# Reciprocity of the zero-bias conductance matrix

**Conventions.** A device fills a connected region $\Omega$ with outward unit normal $\nu$. Its contacts are $\Gamma_1,\dots,\Gamma_N$; the rest of the surface passes no carrier current and has no recombination. $q>0$ is the elementary charge, $V_T=k_BT/q$. Terminal currents $I_i$ count positive into the device, and
$$G_{ij}=\left.\frac{\partial I_i}{\partial V_j}\right|_{V=0}.$$

**Premises.** Steady state, one temperature $T$, no magnetic field, no illumination. Boltzmann statistics with uniform $n_i$, scalar mobilities, Einstein relation $D=\mu V_T$:
$$J_n=-q\mu_n n\nabla\psi+q\mu_nV_T\nabla n,\qquad J_p=-q\mu_p p\nabla\psi-q\mu_pV_T\nabla p,$$
$$\nabla\cdot J_n=qR,\qquad \nabla\cdot J_p=-qR,\qquad R=r\,(np-n_i^2).$$
The factor $r\ge 0$ and the mobilities depend continuously on the local state. Contacts are ideal and ohmic.

## Problem 1. Linearise about equilibrium

Introduce quasi-Fermi potentials by
$$n=n_ie^{(\psi-\varphi_n)/V_T},\qquad p=n_ie^{(\varphi_p-\psi)/V_T}.$$
Find the first-order equations for small terminal voltages. Does the change of $\psi$ enter?

**Solution.** From the definition, $V_T\nabla n=n(\nabla\psi-\nabla\varphi_n)$. The drift terms cancel:
$$J_n=-q\mu_n n\nabla\varphi_n,\qquad J_p=-q\mu_p p\nabla\varphi_p .$$
The second formula follows in the same way from $V_T\nabla p=p(\nabla\varphi_p-\nabla\psi)$.

At equilibrium $\varphi_n=\varphi_p=0$. Let the voltages be of order $\varepsilon$ and let $\psi-\psi_0,\varphi_n,\varphi_p$ be of order $\varepsilon$ too. The gradients in the currents are already first order, so their prefactors take equilibrium values:
$$J_n=-\sigma_n\nabla\varphi_n,\quad J_p=-\sigma_p\nabla\varphi_p,\qquad \sigma_n=q\mu_nn_0,\quad \sigma_p=q\mu_pp_0 .$$
In the recombination rate $\psi$ cancels from the product $np$:
$$R=r\,n_i^2\left(e^{(\varphi_p-\varphi_n)/V_T}-1\right).$$
To first order,
$$qR=g\,(\varphi_p-\varphi_n),\qquad g=\frac{q\,r_0n_i^2}{V_T}\ge 0 .$$
Continuity then gives
$$\nabla\cdot(\sigma_n\nabla\varphi_n)=g(\varphi_n-\varphi_p),\qquad \nabla\cdot(\sigma_p\nabla\varphi_p)=g(\varphi_p-\varphi_n).\tag{1}$$
The change of $\psi$ has dropped out. Poisson's equation enters through the equilibrium densities alone.

## Problem 2. Boundary-value problem and energy form

State the boundary conditions for (1). Express the boundary currents through a symmetric bilinear form, and show that the solution is unique.

**Solution.** An ohmic contact fixes both quasi-Fermi potentials:
$$\varphi_n=\varphi_p=V_i\ \text{on }\Gamma_i,\qquad \partial_\nu\varphi_n=\partial_\nu\varphi_p=0\ \text{elsewhere}.$$
The current into the device is
$$I_i=-\int_{\Gamma_i}(J_n+J_p)\cdot\nu\,dA=\int_{\Gamma_i}(\sigma_n\partial_\nu\varphi_n+\sigma_p\partial_\nu\varphi_p)\,dA .$$
For pairs $u=(u_n,u_p)$ and $v=(v_n,v_p)$ define
$$a(u,v)=\int_\Omega\left[\sigma_n\nabla u_n\cdot\nabla v_n+\sigma_p\nabla u_p\cdot\nabla v_p+g(u_n-u_p)(v_n-v_p)\right]dx .$$
Let $u$ solve (1). Multiply its first equation by $v_n$, its second by $v_p$, integrate by parts and add. The volume terms from recombination are
$$-\int_\Omega g\left[(u_n-u_p)v_n+(u_p-u_n)v_p\right]dx=-\int_\Omega g(u_n-u_p)(v_n-v_p)\,dx .$$
Moving them to the left gives
$$a(u,v)=\oint_{\partial\Omega}(v_n\sigma_n\partial_\nu u_n+v_p\sigma_p\partial_\nu u_p)\,dA .\tag{2}$$

*Uniqueness.* The difference $w$ of two solutions vanishes on the contacts and has no flux elsewhere. By (2), $a(w,w)=0$. Since $\sigma_n,\sigma_p>0$, both components are constant, and the contact values make them zero.

*Existence.* Let $\sigma_n,\sigma_p$ lie between positive bounds, let $g$ be bounded, and let $\Omega$ be a bounded Lipschitz region with contacts of positive area. The Lax–Milgram theorem then supplies the solution. Where the solution is not smooth at contact edges, (2) is read as the weak definition of the contact flux.

## Problem 3. Reciprocity and row sums

Prove $G_{ij}=G_{ji}$ and $\sum_jG_{ij}=0$.

**Solution.** Let $u^{(j)}$ solve the problem with one volt on contact $j$ and zero on the others, divided by one volt. By linearity the solution for voltages $V_j$ is $\sum_jV_ju^{(j)}$, so $G_{ij}$ is the contact flux of $u^{(j)}$ through $\Gamma_i$.

Insert $u=u^{(j)}$ and $v=u^{(i)}$ in (2). On $\Gamma_i$ both components of $v$ are 1; on the other contacts they are 0; elsewhere the flux vanishes. Hence
$$G_{ij}=a(u^{(j)},u^{(i)}).\tag{3}$$
The form $a$ is symmetric, so $G_{ij}=G_{ji}$.

For equal voltages $V_j=V$ the constant pair $\varphi_n=\varphi_p=V$ solves the problem and carries no current. So every row sum vanishes. By symmetry every column sum vanishes, which is current conservation $\sum_iI_i=0$.

Recombination preserves the symmetry because the loss of electrons and the loss of holes share one coefficient $g$.

## Problem 4. The quadratic form is dissipated power

Show that $V^{\mathsf T}GV$ is the power dissipated to second order. When does it vanish?

**Solution.** Electrochemical power flows with density $\varphi_nJ_n+\varphi_pJ_p$. Its local loss is
$$-\nabla\cdot(\varphi_nJ_n+\varphi_pJ_p)=-J_n\cdot\nabla\varphi_n-J_p\cdot\nabla\varphi_p+qR(\varphi_p-\varphi_n).$$
The first two terms are transport losses. The last is the electrochemical energy $q(\varphi_p-\varphi_n)$ released per recombining pair, times the rate. With the linear laws of Problem 1 the loss density becomes
$$\sigma_n|\nabla\varphi_n|^2+\sigma_p|\nabla\varphi_p|^2+g(\varphi_n-\varphi_p)^2 .$$
Its integral is $a(\varphi,\varphi)$, and by (3)
$$V^{\mathsf T}GV=\sum_iV_iI_i=a(\varphi,\varphi)\ge 0 .\tag{4}$$
If the value is zero, both potentials are constant in the connected device, so all $V_i$ are equal. Thus $G$ has one zero eigenvalue, with eigenvector $(1,\dots,1)$, and $N-1$ positive ones.

## Problem 5. Does the discretised device keep the symmetry?

Take a finite-volume mesh with Scharfetter–Gummel fluxes. Between nodes $k$ and $l$ at distance $h$, with $\Delta=(\psi_l-\psi_k)/V_T$,
$$J_{n,kl}=\frac{q\mu_nV_T}{h}\left[B(\Delta)n_l-B(-\Delta)n_k\right],\qquad B(x)=\frac{x}{e^x-1},$$
where $J_{n,kl}$ points from $k$ to $l$ and $\mu_n$ is an edge value. Linearise and find the discrete $G$.

**Solution.** Since $B(-\Delta)=e^{\Delta}B(\Delta)$,
$$J_{n,kl}=\frac{q\mu_nV_T}{h}B(\Delta)\,n_ie^{\psi_l/V_T}\left(e^{-\varphi_{n,l}/V_T}-e^{-\varphi_{n,k}/V_T}\right).$$
The bracket is first order, so the prefactor takes its equilibrium value. With interface area $S_{kl}$ the edge current is $c^n_{kl}(\varphi_{n,k}-\varphi_{n,l})$, where
$$c^n_{kl}=\frac{q\mu_nS_{kl}}{h}B(\Delta_0)\,n_{0,l}.$$
At equilibrium $n_{0,l}=e^{\Delta_0}n_{0,k}$, hence $B(\Delta_0)n_{0,l}=B(-\Delta_0)n_{0,k}$ and $c^n_{kl}=c^n_{lk}$. For holes replace $n_0$ by $p_0$, $\mu_n$ by $\mu_p$ and $\Delta_0$ by $-\Delta_0$.

A cell of volume $\Omega_k$ adds a conductance $\Omega_kg_k$ between its electron node and its hole node. All balances together form a symmetric matrix $A$ with zero row sums. Split the unknowns into free values $f$ and contact values $c$. The contact values are $EV$, where each row of $E$ has a single 1, in the column of its terminal. Eliminating the free values gives
$$G=E^{\mathsf T}\left(A_{cc}-A_{cf}A_{ff}^{-1}A_{fc}\right)E .\tag{5}$$
Let $S_{kl}\ge0$, and let edges with $S_{kl}>0$ connect every node to a contact. Then $A_{ff}$ is positive definite: a zero of its quadratic form has equal values along each path to a contact, where the value is zero.

So (5) is symmetric on every such mesh, coarse or fine. Its row sums vanish because $A$ annihilates constants. Its quadratic form is the sum of conductance times squared potential difference over all links, the discrete counterpart of (4).

## Problem 6. A transistor base with a built-in field

An npn model has a p-type base $0<x<W$ of area $A$ with
$$p_0=p_Be^{-\kappa x/W},\qquad n_0=\frac{n_i^2}{p_B}e^{\kappa x/W},\qquad r_0=\frac{1}{\tau p_0},$$
and constant $\mu_n,\tau$. Majority quasi-Fermi potentials are taken as flat: $\varphi_p=V_B$ in the base, $\varphi_n=V_E$ in the emitter, $\varphi_n=V_C$ in the collector. Junction layers have no thickness and no recombination. Emitter and collector regions have widths $W_E,W_C$, equilibrium electron densities $n_E,n_C$ and no recombination. Find $G$.

**Solution.** Put $\xi=x/W$ and $u=\varphi_n-V_B$. Here $g=qn_0/(\tau V_T)$, so $\sigma_n/g=\mu_nV_T\tau=L^2$. With $w=W/L$, equation (1) becomes
$$(e^{\kappa\xi}u')'=w^2e^{\kappa\xi}u,\qquad u(0)=V_E-V_B,\quad u(1)=V_C-V_B .$$
Equivalently $u''+\kappa u'-w^2u=0$, with exponents $-\kappa/2\pm s$ and $s=\sqrt{\kappa^2/4+w^2}$. The two unit solutions are
$$u_E=e^{-\kappa\xi/2}\frac{\sinh s(1-\xi)}{\sinh s},\qquad u_C=e^{\kappa(1-\xi)/2}\frac{\sinh s\xi}{\sinh s}.$$
Let $G_0=Aq\mu_nn_i^2/(p_BW)$. The electron current into the device is $-G_0u'(0)$ at the emitter and $G_0e^{\kappa}u'(1)$ at the collector.

In the emitter $\varphi_p$ runs linearly from $V_E$ at the contact to $V_B$ at the junction. This adds a current $g_E(V_E-V_B)$, and the collector adds $g_C(V_C-V_B)$, with
$$g_E=\frac{Aq\mu_pn_i^2}{n_EW_E},\qquad g_C=\frac{Aq\mu_pn_i^2}{n_CW_C}.$$
Differentiating the unit solutions yields
$$G_{EE}=G_0\left(s\coth s+\tfrac{\kappa}{2}\right)+g_E,\qquad G_{CC}=G_0e^{\kappa}\left(s\coth s-\tfrac{\kappa}{2}\right)+g_C,$$
$$G_{CE}=G_{EC}=-G_0e^{\kappa/2}\frac{s}{\sinh s}.\tag{6}$$
The two transfer terms come from different functions: $G_{CE}$ from $e^{\kappa}u_E'(1)$, $G_{EC}$ from $-u_C'(0)$. They agree although the base has a direction.

Zero row sums and current conservation complete the matrix:
$$G_{EB}=G_{BE}=-(G_{EE}+G_{EC}),\quad G_{CB}=G_{BC}=-(G_{CC}+G_{EC}),\quad G_{BB}=-G_{EB}-G_{CB}.$$

## Problem 7. Germanium junction transistor at 300 K

Evaluate $G$ for the model of Problem 6. Compare the two transfer directions, and check the power balance at $V_E=$ −1 mV, $V_B=$ 1 mV, $V_C=$ 2 mV.

**Data.** The compiled germanium gap is $E_g=$ 0.66 eV at 300 K (Wing 2021). All other device data are assumed:

| assumed parameter | value |
|---|---|
| effective densities of states $N_c$, $N_v$ | 10¹⁹ cm⁻³, 5 × 10¹⁸ cm⁻³ |
| mobilities $\mu_n$, $\mu_p$ | 3000, 1000 cm²/(V s) |
| base: $p_B$, $\kappa$, $W$ | 10¹⁷ cm⁻³, 2, 30 µm |
| base lifetime $\tau$ | 10⁻⁶ s |
| emitter: $n_E$, $W_E$ | 10¹⁸ cm⁻³, 10 µm |
| collector: $n_C$, $W_C$ | 10¹⁶ cm⁻³, 100 µm |
| area $A$ | 0.01 cm² |

**Solution.** The intrinsic density of the model is
$$n_i=\sqrt{N_cN_v}\,e^{-E_g/(2k_BT)},$$
which gives 2.02 × 10¹³ cm⁻³. The diffusion length is $L=$ 88.1 µm, so $w=$ 0.341 and $s=$ 1.06. The conductance scale is $G_0=$ 6.55 µS.

Equation (6) and the row sums give, in µS:

| current at | per $V_E$ | per $V_B$ | per $V_C$ |
|---|---|---|---|
| emitter | 16.0 | −1.15 | −14.9 |
| base | −1.15 | 9.61 | −8.46 |
| collector | −14.9 | −8.46 | 23.3 |

*Transfer in both directions.* One millivolt on the emitter, with base and collector at zero, gives a collector current of −14.9 nA. One millivolt on the collector, with emitter and base at zero, gives the same emitter current.

How do two different current profiles in the base lead to the same transfer conductance? The magnitude of the electron current per drive voltage is plotted across the base for a voltage on the emitter alone and on the collector alone, with $\kappa=$ 2 and $w=$ 0.341 held fixed. Recombination lowers the currents from 15.4 µS at the driven emitter side and 16.8 µS at the driven collector side, yet both reach the opposite junction at 14.9 µS.

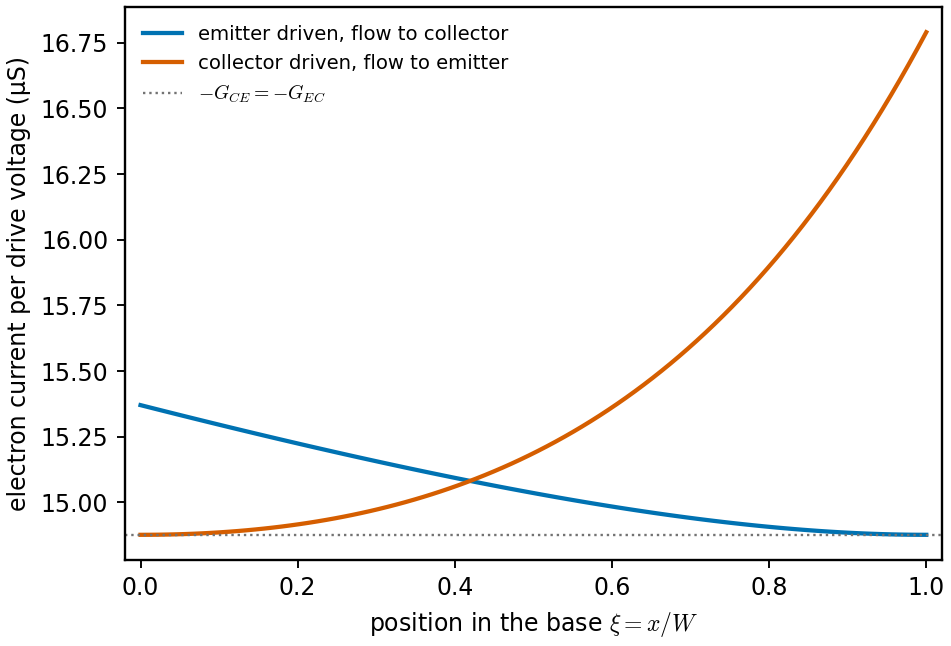

The current ratios differ, because each is divided by its own driving-point conductance:
$$\alpha_F=-\frac{G_{CE}}{G_{EE}},\qquad \alpha_R=-\frac{G_{EC}}{G_{CC}} .$$
They are $\alpha_F=$ 0.928 and $\alpha_R=$ 0.637. Reciprocity ties them by $\alpha_FG_{EE}=\alpha_RG_{CC}$.

*Power.* The largest terminal voltage difference is 0.116 of $V_T$. The linear currents into emitter, base and collector are −46.9, −6.17 and 53.1 nA. They sum to zero and deliver
$$V^{\mathsf T}GV=\sum_iV_iI_i,$$
which is 147 pW. The local losses give the same total:

| loss | power in pW |
|---|---|
| electron transport in the base | 136 |
| recombination in the base | 1.44 |
| hole transport in emitter and collector | 9.17 |

The eigenvalues of $G$ are zero, 12.6 µS and 36.4 µS, as Problem 4 requires for a connected three-terminal device.

*Discrete check.* Divide the base into 20 equal intervals and use the edge conductances of Problem 5. The transfer conductance then differs from (6) by a relative amount of 4.9 × 10⁻⁵. The discrete matrix is symmetric, so this error is the same in both directions: the mesh changes the value of $G_{EC}$ and leaves $G_{EC}=G_{CE}$ intact.